\section*{Fermi contact and dipolar hyperfine constants}

The magnetic moment of a nucleus couples to the spin of the electrons around it. Within one electronic spin multiplet this coupling has the form $\sum_{\alpha\beta}S_\alpha A_{\alpha\beta}I_\beta$, and the hyperfine tensor $A$ is an integral over the electron spin density. We derive this integral, split it into a contact part and a dipolar part, and write it as a derivative of the energy. We then evaluate it for $s$ and $p$ orbitals and for a model of the $^{31}$P donor in silicon.

\subsection*{Conventions and premises}

We use SI units with $e>0$. Spin and orbital angular momenta are measured in units of $\hbar$, so $A$ is an energy and $A/h$ is a frequency. Greek indices run over $x,y,z$, and $i$ labels the electrons. The origin is placed at the position $\mathbf R_K$ of the nucleus of interest. The magnetic moments of an electron with spin $\mathbf s$ and of the nucleus with spin $\mathbf I$ are
\begin{equation}\label{eq:moments}
\boldsymbol\mu_e=-g_e\mu_B\,\mathbf s,\qquad \mathbf m=g_N\mu_N\,\mathbf I,
\end{equation}
with $\mu_B=e\hbar/2m_e$ and $\mu_N=e\hbar/2m_p$. The factor $g_e$ is positive, and $g_N$ carries the sign of the nuclear moment.

The total electron spin is $\mathbf S=\sum_i\mathbf s_i$, and the states of a multiplet are $|S,M\rangle$. The spin density is defined in the state with $M=S$:
\begin{equation}\label{eq:rho}
\hat s_\alpha(\mathbf r)=\sum_i s_{i\alpha}\,\delta(\mathbf r-\mathbf r_i),\qquad
\rho_s(\mathbf r)=2\langle S,S|\hat s_z(\mathbf r)|S,S\rangle=\rho_\uparrow(\mathbf r)-\rho_\downarrow(\mathbf r).
\end{equation}
Since $\int\hat s_z\,d^3r=S_z$, it is normalised to $\int\rho_s\,d^3r=2S$.

The derivation holds under five premises.
\begin{enumerate}
\item The electrons obey the nonrelativistic Pauli Hamiltonian with clamped nuclei, without spin--orbit coupling and without an external magnetic field. The Hamiltonian $H_0$ at $\mathbf m=0$ therefore commutes with $\mathbf S$ and with time reversal.
\item The electronic level is a single multiplet with $S>0$. It has no degeneracy beyond its $2S+1$ spin components, and a gap separates it from the other levels.
\item The energy is kept to first order in $\mathbf m$. The contributions of different nuclei then add, and we can treat one nucleus at a time.
\item The nucleus is a point dipole, defined as the limit $b\to0$ of a dipole smeared over a length $b$. The limit is taken after the first-order matrix elements have been formed.
\item The spin density is bounded and integrable, and near the nucleus $|\rho_s(\mathbf r)-\rho_s(0)|\le Cr$ for some constant $C$. This condition admits a cusp at the nucleus.
\end{enumerate}

\subsection*{Step 1: the magnetic field of the nucleus}

A point dipole has the vector potential $(\mu_0/4\pi)\,\nabla\times(\mathbf m/r)$. We smear it by replacing $1/r$ with the smooth function $f=(r^2+b^2)^{-1/2}$:
\begin{equation}\label{eq:vecpot}
\boldsymbol{\mathcal A}=\frac{\mu_0}{4\pi}\,\nabla\times(\mathbf m f)
=\frac{\mu_0}{4\pi}\,\frac{\mathbf m\times\mathbf r}{(r^2+b^2)^{3/2}}.
\end{equation}
This potential is a curl, so $\nabla\cdot\boldsymbol{\mathcal A}=0$. The identity $\nabla\times\nabla\times\mathbf v=\nabla(\nabla\cdot\mathbf v)-\nabla^2\mathbf v$, applied to $\mathbf v=\mathbf m f$, gives the field $\mathbf B=\nabla\times\boldsymbol{\mathcal A}$:
\begin{equation}\label{eq:B}
B_\alpha=\frac{\mu_0}{4\pi}\sum_\beta F_{\alpha\beta}\,m_\beta,\qquad
F_{\alpha\beta}=\partial_\alpha\partial_\beta f-\delta_{\alpha\beta}\nabla^2f.
\end{equation}
The first derivative of $f$ is $\partial_\beta f=-x_\beta(r^2+b^2)^{-3/2}$. Differentiating again and then taking the trace, we find
\begin{equation}
\partial_\alpha\partial_\beta f=\frac{3x_\alpha x_\beta-(r^2+b^2)\,\delta_{\alpha\beta}}{(r^2+b^2)^{5/2}},\qquad
\nabla^2f=-\frac{3b^2}{(r^2+b^2)^{5/2}}.
\end{equation}
In $F_{\alpha\beta}$ the terms proportional to $b^2$ combine as $-b^2+3b^2=2b^2$, so
\begin{equation}\label{eq:F}
F_{\alpha\beta}(\mathbf r)=\frac{2b^2}{(r^2+b^2)^{5/2}}\,\delta_{\alpha\beta}
+\frac{3x_\alpha x_\beta-r^2\delta_{\alpha\beta}}{(r^2+b^2)^{5/2}}.
\end{equation}
The first term is isotropic. The second is symmetric and traceless. Both are finite everywhere as long as $b>0$.

\subsection*{Step 2: the perturbation linear in the nuclear moment}

For electrons of charge $-e$ the Pauli Hamiltonian is
\begin{equation}
H=\sum_i\left[\frac{\bigl(\mathbf p_i+e\boldsymbol{\mathcal A}(\mathbf r_i)\bigr)^2}{2m_e}
+g_e\mu_B\,\mathbf s_i\cdot\mathbf B(\mathbf r_i)\right]+V,
\end{equation}
where $V$ collects the electrostatic interactions. The spin term is $-\boldsymbol\mu_e\cdot\mathbf B$, and its plus sign follows from \eqref{eq:moments}.

The term in $\mathcal A^2$ is of second order in $\mathbf m$ and is dropped by premise 3. Because $\nabla\cdot\boldsymbol{\mathcal A}=0$, the two cross terms of the square are equal and add up to $(e/m_e)\,\boldsymbol{\mathcal A}\cdot\mathbf p$. We insert \eqref{eq:vecpot} and use $(\mathbf m\times\mathbf r)\cdot\mathbf p=\hbar\,\mathbf m\cdot\mathbf l$, with $\mathbf l=\mathbf r\times\mathbf p/\hbar$, together with $e\hbar/m_e=2\mu_B$. For the spin term we use \eqref{eq:B} and the density operator of \eqref{eq:rho}. The linear perturbation is then
\begin{equation}\label{eq:H1}
H_1=\frac{\mu_0}{4\pi}\,2\mu_B\,\mathbf m\cdot\boldsymbol\Lambda
+P\sum_{\alpha\beta}\int \hat s_\alpha(\mathbf r)\,F_{\alpha\beta}(\mathbf r)\,d^3r\;I_\beta,
\end{equation}
where
\begin{equation}\label{eq:P}
\boldsymbol\Lambda=\sum_i\frac{\mathbf l_i}{(r_i^2+b^2)^{3/2}},\qquad
P=\frac{\mu_0}{4\pi}\,g_e\mu_B\,g_N\mu_N.
\end{equation}
The constant $P$ has the dimension of energy times volume and the sign of $g_N$.

\subsection*{Step 3: projection onto the multiplet}

By degenerate perturbation theory, the first-order energies are the eigenvalues of $\Pi H_1\Pi$, where $\Pi=\sum_M|S,M\rangle\langle S,M|$ projects onto the multiplet and leaves the nuclear spin untouched. We take the two terms of \eqref{eq:H1} in turn.

The operator $\Lambda_\alpha$ is Hermitian and contains no spin. It is a scalar under spin rotations, so the Wigner--Eckart theorem makes it a real constant $c_\alpha$ times the unit operator within the multiplet. Time reversal changes the sign of $\mathbf l_i$, and hence the sign of the expectation value of $\Lambda_\alpha$. By premises 1 and 2 the time-reversed state lies in the same multiplet, where the expectation value is again $c_\alpha$. Thus $c_\alpha=-c_\alpha=0$, and the orbital term drops out.

The operator $\hat s_\alpha(\mathbf r)$ is a vector under spin rotations at each point $\mathbf r$, since
\begin{equation}
[S_\alpha,\hat s_\beta(\mathbf r)]=i\sum_\gamma\epsilon_{\alpha\beta\gamma}\,\hat s_\gamma(\mathbf r).
\end{equation}
By the Wigner--Eckart theorem its matrix within the multiplet is proportional to that of $S_\alpha$, with one factor $c(\mathbf r)$ for all three components. We fix this factor from the $z$ component in the state $|S,S\rangle$. There \eqref{eq:rho} gives $\rho_s/2=c\,S$, so
\begin{equation}\label{eq:proj}
\Pi\,\hat s_\alpha(\mathbf r)\,\Pi=\frac{\rho_s(\mathbf r)}{2S}\,S_\alpha\,\Pi.
\end{equation}
The function $\rho_s/2S$ is the spin density normalised to one. Inserting \eqref{eq:proj} into \eqref{eq:H1} gives the spin Hamiltonian
\begin{equation}\label{eq:Heff}
H_{\rm hf}=\sum_{\alpha\beta}S_\alpha A_{\alpha\beta}I_\beta,\qquad
A_{\alpha\beta}=\frac{P}{2S}\lim_{b\to0}\int\rho_s(\mathbf r)\,F_{\alpha\beta}(\mathbf r)\,d^3r.
\end{equation}
No orbital approximation entered this step, so \eqref{eq:Heff} holds for a correlated many-electron state.

\subsection*{Step 4: the limit of a point nucleus}

\paragraph{Contact part.} In the isotropic term of \eqref{eq:F} we substitute $\mathbf r=b\,\mathbf u$. The powers of $b$ cancel:
\begin{equation}
\int\rho_s(\mathbf r)\,\frac{2b^2}{(r^2+b^2)^{5/2}}\,d^3r
=\int\rho_s(b\,\mathbf u)\,\frac{2}{(1+u^2)^{5/2}}\,d^3u.
\end{equation}
The weight multiplying the density has the integral
\begin{equation}\label{eq:weight}
8\pi\int_0^\infty\frac{u^2\,du}{(1+u^2)^{5/2}}
=8\pi\left[\frac{u^3}{3(1+u^2)^{3/2}}\right]_0^\infty=\frac{8\pi}{3}.
\end{equation}
By premise 5, $\rho_s(b\,\mathbf u)$ is bounded and tends to $\rho_s(0)$ at each $\mathbf u$. The dominated convergence theorem then gives the limit $(8\pi/3)\,\rho_s(0)$. The isotropic term thus acts as $(8\pi/3)\,\delta(\mathbf r)\,\delta_{\alpha\beta}$.

\paragraph{Dipolar part.} Let $\mathbf n=\mathbf r/r$. From $\int n_\alpha n_\beta\,d\Omega=(4\pi/3)\,\delta_{\alpha\beta}$ it follows that
\begin{equation}\label{eq:ang}
\int(3n_\alpha n_\beta-\delta_{\alpha\beta})\,d\Omega=0.
\end{equation}
We split space at a radius $r_0$ inside which the inequality of premise 5 holds. In the inner region, \eqref{eq:ang} lets us replace $\rho_s(\mathbf r)$ by $\rho_s(\mathbf r)-\rho_s(0)$ without changing the integral.

The matrix $3n_\alpha n_\beta-\delta_{\alpha\beta}$ has the eigenvalues $2,-1,-1$, so none of its elements exceeds $2$ in magnitude. The inner integrand is therefore bounded by $2C/r^2$ for every $b$, and this bound is integrable in three dimensions. The outer integrand is bounded by $2|\rho_s|/r_0^3$, which is also integrable. Dominated convergence allows us to set $b=0$ in both regions. The subtracted constant can be restored if the angular integration is done before the radial one.

\paragraph{Result.} Collecting the two parts and writing $\mathbf R_K$ for the origin, we obtain
\begin{equation}\label{eq:split}
A_{\alpha\beta}=A_{\rm iso}\,\delta_{\alpha\beta}+T_{\alpha\beta},
\end{equation}
with the Fermi contact constant
\begin{equation}\label{eq:Aiso}
A_{\rm iso}=\frac{8\pi}{3}\,P\,\frac{\rho_s(\mathbf R_K)}{2S}
=\frac{2\mu_0}{3}\,g_e\mu_B\,g_N\mu_N\,\frac{\rho_s(\mathbf R_K)}{2S}
\end{equation}
and the dipolar tensor
\begin{equation}\label{eq:T}
T_{\alpha\beta}=\frac{P}{2S}\int_0^\infty\frac{dr}{r}\int d\Omega\;
\rho_s(\mathbf R_K+r\,\mathbf n)\,(3n_\alpha n_\beta-\delta_{\alpha\beta}).
\end{equation}
The tensor $T$ is real, symmetric and traceless. It therefore has three orthogonal principal axes, and $A_{\rm iso}$ is one third of the trace of $A$. The functions $3n_\alpha n_\beta-\delta_{\alpha\beta}$ are combinations of spherical harmonics with $l=2$. By orthogonality, $T$ is determined by the $l=2$ component of the spin density about the nucleus, while $A_{\rm iso}$ is determined by its value at the nucleus.

\subsection*{Step 5: the tensor as an energy derivative}

For one chosen pair $\alpha,\beta$ and $b>0$, consider the auxiliary Hamiltonian
\begin{equation}\label{eq:aux}
H(\lambda)=H_0+\lambda\int\hat s_z(\mathbf r)\,F_{\alpha\beta}(\mathbf r)\,d^3r.
\end{equation}
It adds the potential $+\lambda F_{\alpha\beta}/2$ for spin-up electrons and $-\lambda F_{\alpha\beta}/2$ for spin-down electrons. It commutes with $S_z$, and by premise 2 our level is nondegenerate among the states with $M=S$. The Hellmann--Feynman theorem applies to this level and gives $dE/d\lambda=\frac12\int\rho_sF_{\alpha\beta}\,d^3r$ at $\lambda=0$. Comparison with \eqref{eq:Heff} shows that
\begin{equation}\label{eq:deriv}
A_{\alpha\beta}=\frac{P}{S}\,\lim_{b\to0}\,\left.\frac{dE}{d\lambda}\right|_{\lambda=0}.
\end{equation}

We use \eqref{eq:deriv} to define the tensor for an approximate energy, such as a spin-density functional at fixed $N_\uparrow-N_\downarrow=2S$. Let this energy depend on unconstrained parameters $\kappa_k$, for example orbital rotations in a basis that is independent of $\lambda$:
\begin{equation}
E(\lambda,\kappa)=E_0(\kappa)+\frac{\lambda}{2}\int\rho_s(\mathbf r;\kappa)\,F_{\alpha\beta}(\mathbf r)\,d^3r.
\end{equation}
Suppose that the parameters make $E$ stationary at each $\lambda$ and are differentiable in $\lambda$. The chain rule gives
\begin{equation}\label{eq:chain}
\frac{dE}{d\lambda}=\frac{\partial E}{\partial\lambda}
+\sum_k\frac{\partial E}{\partial\kappa_k}\frac{d\kappa_k}{d\lambda}
=\frac12\int\rho_s(\mathbf r;\kappa)\,F_{\alpha\beta}(\mathbf r)\,d^3r,
\end{equation}
because every $\partial E/\partial\kappa_k$ vanishes. The response $d\kappa_k/d\lambda$ is not needed. For a stationary energy, \eqref{eq:Aiso} and \eqref{eq:T} are evaluated with the unperturbed spin density of that method.

\subsection*{One unpaired electron}

In this section $S=1/2$ and $\rho_s=|\psi|^2$, where $\psi$ is the orbital of the unpaired electron. Any other electrons are taken to fill orbitals in pairs, so that they contribute no spin density.

\paragraph{A hydrogenic $1s$ orbital.} Take a particle of mass $m^*$ in the potential $-e^2/(4\pi\varepsilon_0\varepsilon_r r)$. Since $\nabla^2e^{-r/a}=(1/a^2-2/ar)\,e^{-r/a}$, the terms in $1/r$ cancel from the Schr\"odinger equation when $\hbar^2/(m^*a)=e^2/(4\pi\varepsilon_0\varepsilon_r)$. The normalised nodeless solution is
\begin{equation}\label{eq:1s}
\Phi(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad a=a_0\,\varepsilon_r\,\frac{m_e}{m^*},
\end{equation}
where $a_0$ is the Bohr radius. For $\psi=\Phi$ the density is spherical, so $T=0$ by \eqref{eq:ang}. Its value at the nucleus is $1/\pi a^3$, and \eqref{eq:Aiso} gives
\begin{equation}\label{eq:A1s}
A_{\rm iso}=\frac{8P}{3a^3}.
\end{equation}
A model hydrogen atom with a clamped nucleus has $a=a_0$. With an assumed $g_N$ of 5.59, its contact constant is $A_{\rm iso}/h$ = 1.42 GHz.

The derivative route leads to the same formula. In atomic units, the normalised trial function proportional to $e^{-\zeta r}$ has the kinetic energy $\zeta^2/2$, the potential energy $-\zeta$ and the density $\zeta^3/\pi$ at the nucleus. For $\alpha=\beta$ and $b\to0$, \eqref{eq:aux} then gives
\begin{equation}
E(\lambda,\zeta)=\frac{\zeta^2}{2}-\zeta+\frac43\,\lambda\,\zeta^3.
\end{equation}
At $\lambda=0$ the stationary point is $\zeta=1$, so $dE/d\lambda=4/3$ by \eqref{eq:chain}. With $S=1/2$, \eqref{eq:deriv} returns $8P/3$, which is \eqref{eq:A1s} at $a=1$.

\paragraph{A $p$ orbital.} Take $\psi_p=R(r)\sqrt{3/4\pi}\,\cos\theta$, with $\int_0^\infty R^2r^2\,dr=1$ and $R$ proportional to $r$ near the origin. The orbital vanishes at the nucleus, so $A_{\rm iso}=0$. The radial integral in \eqref{eq:T} is $\langle r^{-3}\rangle=\int_0^\infty R^2\,dr/r$, which is finite. With $t=\cos\theta$,
\begin{equation}
T_{zz}=P\langle r^{-3}\rangle\,\frac32\int_{-1}^{1}t^2(3t^2-1)\,dt
=P\langle r^{-3}\rangle\,\frac32\left(\frac65-\frac23\right)
=\frac45\,P\langle r^{-3}\rangle.
\end{equation}
The density is even in $x$ and in $y$, so the off-diagonal elements vanish. Its symmetry about the $z$ axis makes $T_{xx}=T_{yy}$, and the zero trace then makes each of them equal to $-T_{zz}/2$:
\begin{equation}\label{eq:Tp}
(T_{zz},T_{xx},T_{yy})=P\langle r^{-3}\rangle\left(\frac45,\,-\frac25,\,-\frac25\right).
\end{equation}

\subsection*{Site symmetry and energy levels}

Let an orthogonal transformation $Q$ about the nucleus leave $\rho_s$ unchanged. Changing variables in \eqref{eq:T} gives $T=QTQ^{\mathsf T}$. The tetrahedral group $T_d$ contains the twofold rotations about $x$, $y$ and $z$. Each off-diagonal element changes sign under two of them and must vanish. The group also contains the threefold rotation about $(1,1,1)$, which permutes the diagonal elements and makes them equal. Their sum is zero, so $T=0$ at a tetrahedral site.

For a tensor with axial symmetry, write $A_\parallel=A_{zz}$ and $A_\perp=A_{xx}=A_{yy}$. In terms of raising and lowering operators, \eqref{eq:Heff} becomes
\begin{equation}
H_{\rm hf}=A_\parallel S_zI_z+\frac{A_\perp}{2}\,(S_+I_-+S_-I_+).
\end{equation}
For $S=I=1/2$ the second term annihilates the two states with parallel spins and exchanges the two with antiparallel spins. The eigenstates are $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$, with the common energy $E_1$, and $(|{\uparrow\downarrow}\rangle\pm|{\downarrow\uparrow}\rangle)/\sqrt2$, with the energies $E_\pm$:
\begin{equation}\label{eq:levels}
E_1=\frac{A_\parallel}{4},\qquad E_\pm=-\frac{A_\parallel}{4}\pm\frac{A_\perp}{2}.
\end{equation}
When $T=0$ they form a triplet at $A_{\rm iso}/4$ and a singlet at $-3A_{\rm iso}/4$. The zero-field splitting then equals $A_{\rm iso}$, and the singlet lies lower if $A_{\rm iso}>0$. An axial dipolar part splits the triplet by $E_1-E_+=(A_\parallel-A_\perp)/2$.

\subsection*{Illustration: a model of the $^{31}$P donor in silicon}

We assume a nucleus with $I=1/2$ and $g_N$ = 2.26 on a site of symmetry $T_d$, binding one unpaired electron. For this nucleus $P/(ha_0^3)$ = 216 MHz. The model conduction band is assumed to have six equivalent nondegenerate minima inside the Brillouin zone, along $\pm x$, $\pm y$ and $\pm z$. Their Bloch functions $\phi_j$ are normalised so that the crystal average of $\phi_j^*\phi_k$ is $\delta_{jk}$.

An operation of $T_d$ permutes the minima and takes each $\phi_j$ into a phase factor times one of the six. It leaves the value at the origin unchanged, so all six have the same density $\eta=|\phi_j(0)|^2$ there. We choose the phases so that $\phi_j(0)=\sqrt\eta$, which makes all these phase factors equal to one. The donor ground state is assumed to be the orbitally nondegenerate symmetric combination
\begin{equation}\label{eq:donor}
\psi(\mathbf r)=\Phi(r)\,\frac{1}{\sqrt6}\sum_{j=1}^{6}\phi_j(\mathbf r),
\end{equation}
with the envelope $\Phi$ of \eqref{eq:1s}. As a further premise, the envelope varies slowly enough for $\phi_j^*\phi_k$ to be replaced by its average in the normalisation integral. The norm of $\psi$ is then one.

The state \eqref{eq:donor} is invariant under $T_d$, so its dipolar tensor vanishes at the donor nucleus. At the origin the six amplitudes add in phase, and \eqref{eq:Aiso} gives
\begin{equation}\label{eq:Adonor}
\rho_s(0)=\frac{6\eta}{\pi a^3},\qquad A_{\rm iso}=\frac{16\,\eta\,P}{a^3}.
\end{equation}

For $\varepsilon_r$ we take the static dielectric constant of silicon, 11.7 at 300 K (compiled value, Ioffe Institute). We assume an isotropic effective mass with $m^*/m_e$ = 0.3 and a Bloch density $\eta$ = 200. The screened Coulomb potential then gives $a$ = 2.06 nm and $\rho_s(0)$ = 43.5 nm$^{-3}$, so that $A_{\rm iso}/h$ = 11.6 MHz.

To represent an additional short-range attraction at the donor, we contract the envelope to an assumed radius of 1 nm at fixed $\eta$. By \eqref{eq:Adonor} the contact density grows by a factor of 8.79, to 382 nm$^{-3}$. The singlet of this contracted model lies below the triplet by $A_{\rm iso}/h$ = 102 MHz.

Finally we lower the symmetry of the contracted model by moving an assumed fraction $w$ = 0.01 of the spin into a $p_z$ orbital on the donor, with an assumed $a_0^3\langle r^{-3}\rangle$ = 3.5. The spin density becomes $(1-w)|\psi|^2+w|\psi_p|^2$. Equations \eqref{eq:Aiso} and \eqref{eq:T} are linear in the density, so the first part supplies the contact constant and the second part, through \eqref{eq:Tp}, the dipolar tensor:
\begin{equation}
A_\parallel=(1-w)\frac{16\eta P}{a^3}+\frac45\,wP\langle r^{-3}\rangle,\qquad
A_\perp=(1-w)\frac{16\eta P}{a^3}-\frac25\,wP\langle r^{-3}\rangle.
\end{equation}
The contact constant of the distorted model is $A_{\rm iso}/h$ = 101.3 MHz, and its dipolar principal values are $T_{zz}/h$ = 6.04 MHz and $T_{xx}/h=T_{yy}/h$ = −3.02 MHz. They add up to $A_\parallel/h$ = 107.4 MHz and $A_\perp/h$ = 98.3 MHz. By \eqref{eq:levels}, the dipolar part splits the triplet of this model by $\frac35\,wP\langle r^{-3}\rangle/h$ = 4.53 MHz.

The plot below shows the levels \eqref{eq:levels} as functions of $w$, at fixed $a$ = 1 nm, $\eta$ = 200 and $a_0^3\langle r^{-3}\rangle$ = 3.5, with the assumed value $w$ = 0.01 marked. At $w=0$ only the contact part acts, and the triplet lies 102 MHz above the singlet. As $w$ grows, the dipolar part separates the doubly degenerate level $E_1$ from $E_+$ in proportion to $w$, while the singlet, which stays at $E_-=-3A_{\rm iso}/4$, rises only because the contact constant falls as $1-w$.

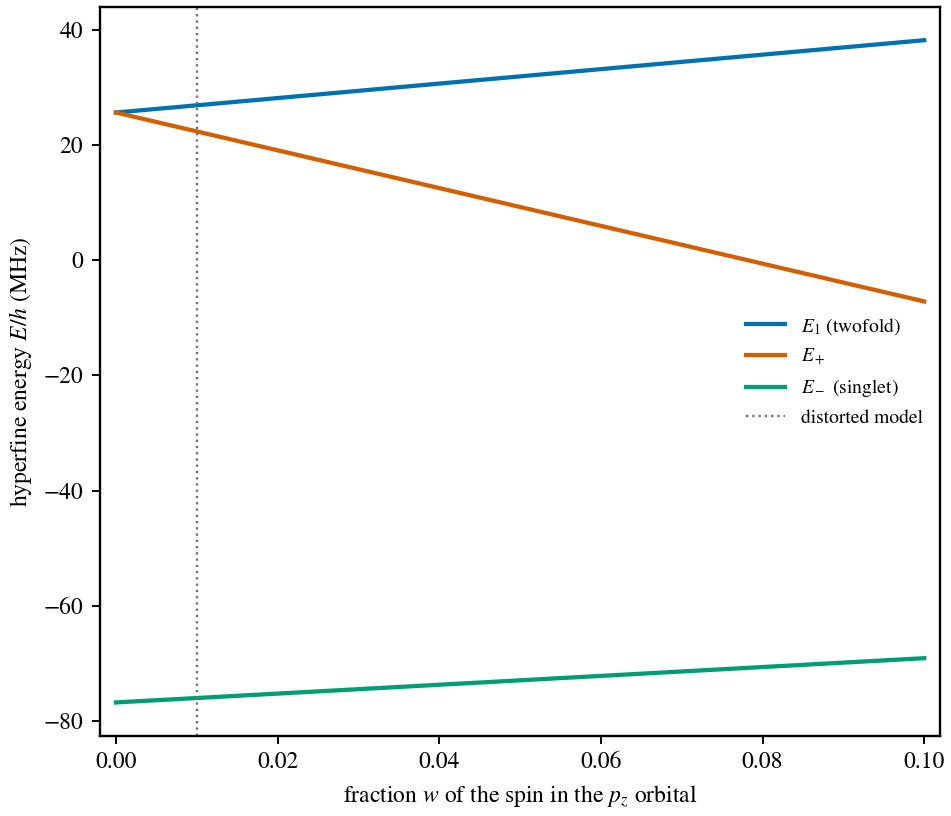

